## Problem

Use hartree atomic units, a fixed orthonormal basis and real, spin-summed density matrices, with $A\cdot B=\mathrm{Tr}\,AB$. The closed-shell Hartree–Fock electronic energy and Fock matrix are

$$E[D]=h\cdot D+\tfrac12 D\cdot KD,\qquad F[D]=h+KD,$$

with one-electron matrix $h$ and the symmetric kernel

$$A\cdot KB=\iint\frac{A(\mathbf r,\mathbf r)B(\mathbf r',\mathbf r')-\tfrac12A(\mathbf r,\mathbf r')B(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'.$$

A cycle fills the lowest orbitals of $F^{\rm in}=F[D^{\rm in}]$, so $D^{\rm out}$ minimises $F^{\rm in}\cdot D$ over closed-shell determinants. Define $R=D^{\rm out}-D^{\rm in}$, $F^{\rm out}=F[D^{\rm out}]$ and the Kohn–Sham-type and Harris energies

$$E_{\rm KS}=E[D^{\rm out}],\qquad E_{\rm Harris}=F^{\rm in}\cdot D^{\rm out}-\tfrac12D^{\rm in}\cdot KD^{\rm in}.$$

The lowest determinant energy is $E_0$, attained at $D_*$.

Model H₂O as two identical, non-interacting O–H bonds with frozen core and lone pairs. Each bond holds two electrons in an oxygen hybrid and a hydrogen orbital. In Pauli matrices, $D=1+x\sigma_x+z\sigma_z$ and $h=-t\sigma_x-\Delta\sigma_z$. The nonzero two-electron integrals are $(OO|OO)=(HH|HH)=U$ and $(OO|HH)=U'$. The assumed parameters are $t$ = 0.3, $\Delta$ = 0.1, $U$ = 0.8 and $U'$ = 0.3; all numerical results belong to this model.

With $d=(x,z)$ and a constant dropped, the two bonds together have

$$E=b\cdot d+\tfrac12d\cdot Kd,\qquad b=-4(t,\Delta),\qquad K=\mathrm{diag}(-2U',\;2U-4U').$$

Determinants have $|d|=1$, and $d^{\rm out}=-f/|f|$ with $f=b+Kd^{\rm in}$.

**Task.** Express the gap $E_{\rm KS}-E_{\rm Harris}$ and the LISTi mixing matrix through $K$. What does one cycle from $d^{\rm in}$ = (0.5, 0.7) establish about $E_0$?

## Wrong attempt (its answer is incorrect)

**Line 1.** Since $E$ is quadratic, $E_{\rm KS}=E[D^{\rm in}]+F^{\rm in}\cdot R+\tfrac12R\cdot KR$. The first two terms sum to $E_{\rm Harris}$, so

$$E_{\rm KS}-E_{\rm Harris}=\tfrac12R\cdot KR.\tag{1}$$

**Line 2.** $D^{\rm out}$ belongs to a determinant, so $E_0\le E_{\rm KS}$.

**Line 3.** "The Harris energy is the matching lower bound for every input: $E_{\rm Harris}\le E_0$."

**Line 4.** The cycle gives $E_{\rm Harris}$ = -1.5278 and $E_{\rm KS}$ = -1.5249. "Hence $E_0$ = -1.5263 ± 0.0014 hartree." **This is wrong.**

## Symptom

A second cycle, fed with the first output, gives a determinant of energy -1.5357 hartree, below the supposed lower bound. Moreover, the neutral-atom input $d^{\rm in}=(0,0)$ gives a gap of -0.250 hartree: the "lower bound" lies above the "upper bound".

## Faulty line

Line 3 is false. Equation (1) fixes neither the sign of the gap nor the position of $E_{\rm Harris}$ relative to $E_0$.

## Mended derivation

**Bounds.** Put $\delta=D^{\rm in}-D_*$. Completing the square gives

$$F^{\rm in}\cdot D_*-\tfrac12D^{\rm in}\cdot KD^{\rm in}=E_0-\tfrac12\delta\cdot K\delta.$$

Subtracting this from the definition of $E_{\rm Harris}$ yields

$$E_{\rm Harris}-E_0=-a-\tfrac12\delta\cdot K\delta,\qquad a=F^{\rm in}\cdot(D_*-D^{\rm out})\ge0,\tag{2}$$

where $a\ge0$ because $D^{\rm out}$ minimises $F^{\rm in}\cdot D$. Thus $\delta\cdot K\delta\ge0$ suffices for a lower bound. The Hartree part $K_{\rm H}$ has this property for any matrix $A$:

$$A\cdot K_{\rm H}A=\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,|\rho_A(\mathbf q)|^2\ge0,\tag{3}$$

with $\rho_A(\mathbf q)=\int A(\mathbf r,\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r$. The bracket therefore holds in Hartree theory. Exchange contributes a non-positive term, and the model's kernel, diag(-0.6, 0.4), is indefinite.

Equation (1) has no remainder in Hartree or Hartree–Fock theory. For a three times differentiable density functional, the expansion in line 1 gives it with the density residual, the kernel $K=|\mathbf r-\mathbf r'|^{-1}+f_{xc}$ and a remainder $O(R^3)$. Here $f_{xc}$ is the second derivative of the exchange-correlation energy at the input density.

**LISTi.** In Hartree–Fock theory $F_i^{\rm out}-F_i^{\rm in}=KR_i$ for cycle $i$, so the LISTi matrix is

$$g_{ij}=\mathrm{Tr}\,(F_i^{\rm out}-F_i^{\rm in})(D_j^{\rm out}-D_j^{\rm in})=R_i\cdot KR_j.$$

The mixing coefficients solve

$$\begin{pmatrix}g&-\mathbf 1\\ \mathbf 1^T&0\end{pmatrix}\begin{pmatrix}c\\ \lambda\end{pmatrix}=\begin{pmatrix}0\\1\end{pmatrix}.$$

These are the Lagrange conditions for making $\bar R\cdot K\bar R$ stationary, with $\bar R=\sum_ic_iR_i$ and $\sum_ic_i=1$. LISTi thus solves Pulay's bordered system with metric $K$, whose Hartree part has the weight $4\pi/q^2$ by (3). Multiplying the upper block by $c^T$ gives $\lambda=\bar R\cdot K\bar R$. For the two cycles above,

$$\lambda=\frac{g_{11}g_{22}-g_{12}^2}{g_{11}-g_{12}-g_{21}+g_{22}}$$

equals -0.0096 hartree. It is negative, so this metric defines no norm.

## Size of the error

Minimising $E$ on $|d|=1$ gives $d_*$ = (0.9836, 0.1802), with $f_*=b+Kd_*=-|f_*|d_*$. On the circle,

$$E(d)-E(d_*)=\tfrac12(d-d_*)\cdot(K+|f_*|)(d-d_*).$$

Since $|f_*|$ = 1.82 exceeds $2U'$, the minimum is global.

| Quantity | Value (hartree) |
|---|---|
| $E_0$ | -1.5362 |
| $E_{\rm KS}-E_0$, first cycle | 0.0113 |
| $E_{\rm Harris}-E_0$, first cycle | 0.0084 |
| $a$ in (2) | 0.0077 |
| $-\tfrac12\delta\cdot K\delta$ in (2) | 0.0161 |

Both energies lie above $E_0$. Their gap of 0.0029 hartree is small because a Hartree part of 0.3847 nearly cancels an exchange part of -0.3818.

The curves of $E_{\rm Harris}$ and $E_{\rm KS}$ against $z^{\rm in}$, at fixed $x^{\rm in}$ = 0.5, cross close to the first cycle's input $z^{\rm in}$ = 0.7, so the gap vanishes there although neither energy equals $E_0$. While $E_{\rm KS}$ never falls below $E_0$, the supposed lower bound $E_{\rm Harris}$ lies above $E_0$ over most of the range shown and drops below it only at larger $z^{\rm in}$.

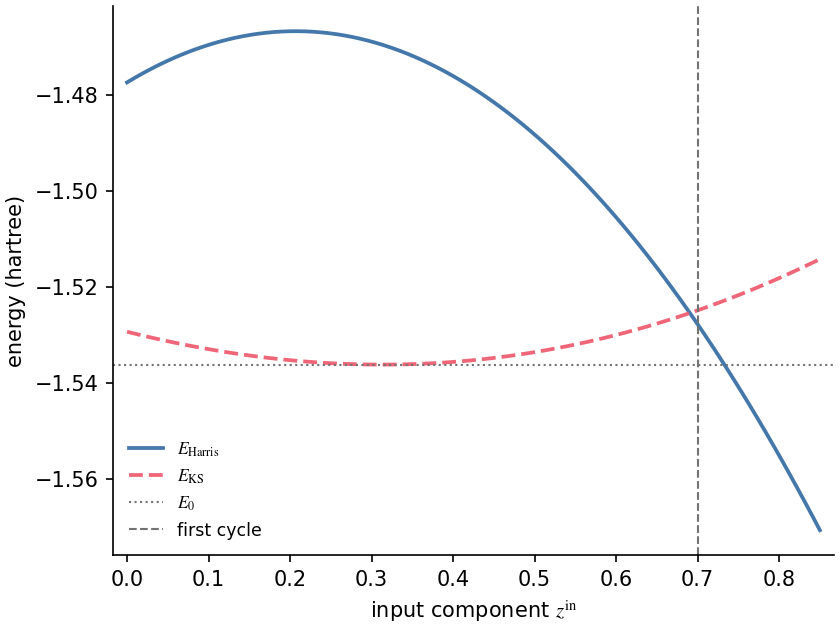

The wrong answer is too high by 0.0099 hartree, which is 6.8 times its claimed uncertainty. The correct conclusion from the first cycle is the one-sided bound $E_0\le$ -1.5249 hartree.